# How much gap is left beyond the last bar?

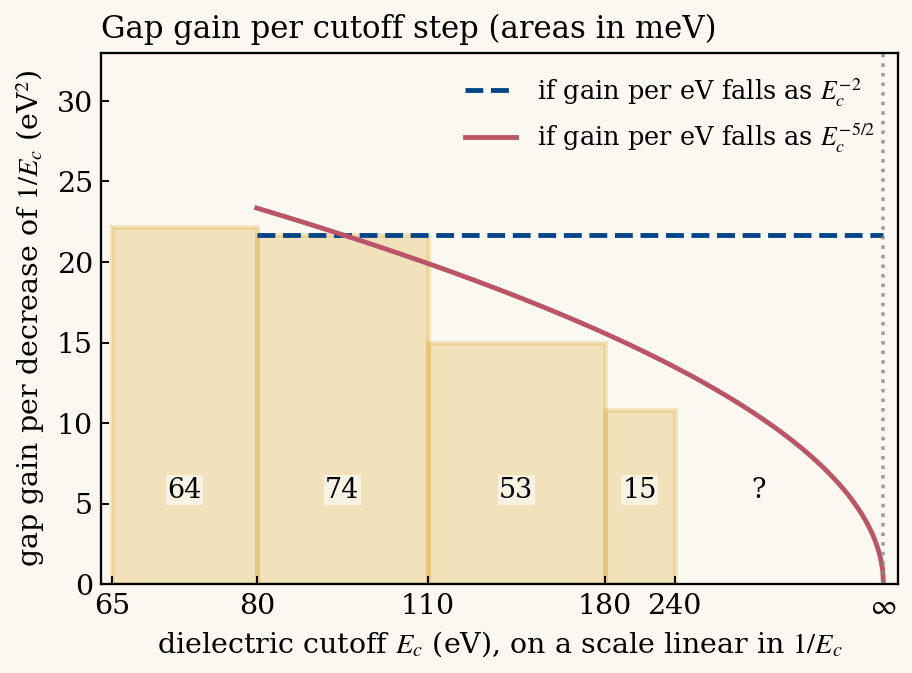

Look at the question mark on the right. We're going to put a number there.

The calculation behind these bars is a one-shot GW calculation of the band gap of a model monolayer: two electrons per cell in an invented potential, not a real material. In GW, electrons interact through a force that the other electrons screen. The dielectric cutoff $E_c$ says how fine the ripples in that screening may be: we keep plane waves with kinetic energy up to $E_c$. Each time we raise the cutoff, with enough empty bands to match, the gap grows a little. Each bar is one such step.

Now look along the bottom axis. The step from 180 to 240 covers 60 eV, twice as much as the step from 80 to 110, yet its bar is much narrower. That's because the axis is linear in $1/E_c$. It also brings infinity into the room: it's the dotted line, here, at a finite distance.

The height is gap gain divided by the decrease of $1/E_c$, so height times width is the gain itself. The printed numbers are those areas, in meV. What we want is the area of the empty strip between 240 and the dotted line.

## Filling the empty strip

First, its width. The last bar is $1/180-1/240=1/720$ wide, in units of 1/eV. The strip is $1/240$ wide, exactly three times as much. So an infinite range of cutoffs is worth just three more bars of that width.

If the height stayed where the last bar leaves it, we'd take the number printed in that bar and triple it: 45 meV. But the tops are coming down, and if they keep doing so, 45 is a ceiling.

How far down? The two curves offer patterns. Both are scaled to give the right area for the step from 80 to 110. The dashed one stays level, and the last two bars fall far below it. The solid one bends down, which is better, but follow it over those same two bars: it runs above both tops all the way. Its area in the strip would be too large as well.

So let the bars guide us. Lay a ruler through the middles of the last two tops and extend it to the right. It passes 240 at a height of about 9.5 and meets the dotted line at about 2.5. The average is 6, and

$$6\ \text{eV}^2\times\frac{1}{240\ \text{eV}}=0.025\ \text{eV}=25\ \text{meV}.$$

Does the ruler know what happens at infinity? No, so let's bend the ending and see how much it matters. Start again at 9.5, but go straight down to zero at the dotted line. That triangle has an area of about 20 meV. Or keep the solid curve's shape, but shrink it until it gives the last bar its correct area. Then the strip holds

$$\frac{15\ \text{meV}}{(240/180)^{3/2}-1}\approx 28\ \text{meV}.$$

Three different endings, and all land between roughly 20 and 30 meV. Write "about 25" over the question mark, in pencil: it's an extrapolation. It also belongs to the coarse $2\times2$ grid of wavevectors used here, because the cutoff error changes with that grid.

## Standing at 110

Now walk back to the tick at 110 and pretend you stopped there. The step you've just taken is the bar on your left. Add up everything on your right: two printed numbers and our pencilled one. You get a little over 90 meV.

Compare that with the bar on your left. More gap lies ahead of you than you gained in your last step. The same holds at 240, where our 25 meV exceeds the last printed area. When you judge convergence, then, ask two things: how large was my last step, and how much of the road to $1/E_c=0$ did it cover?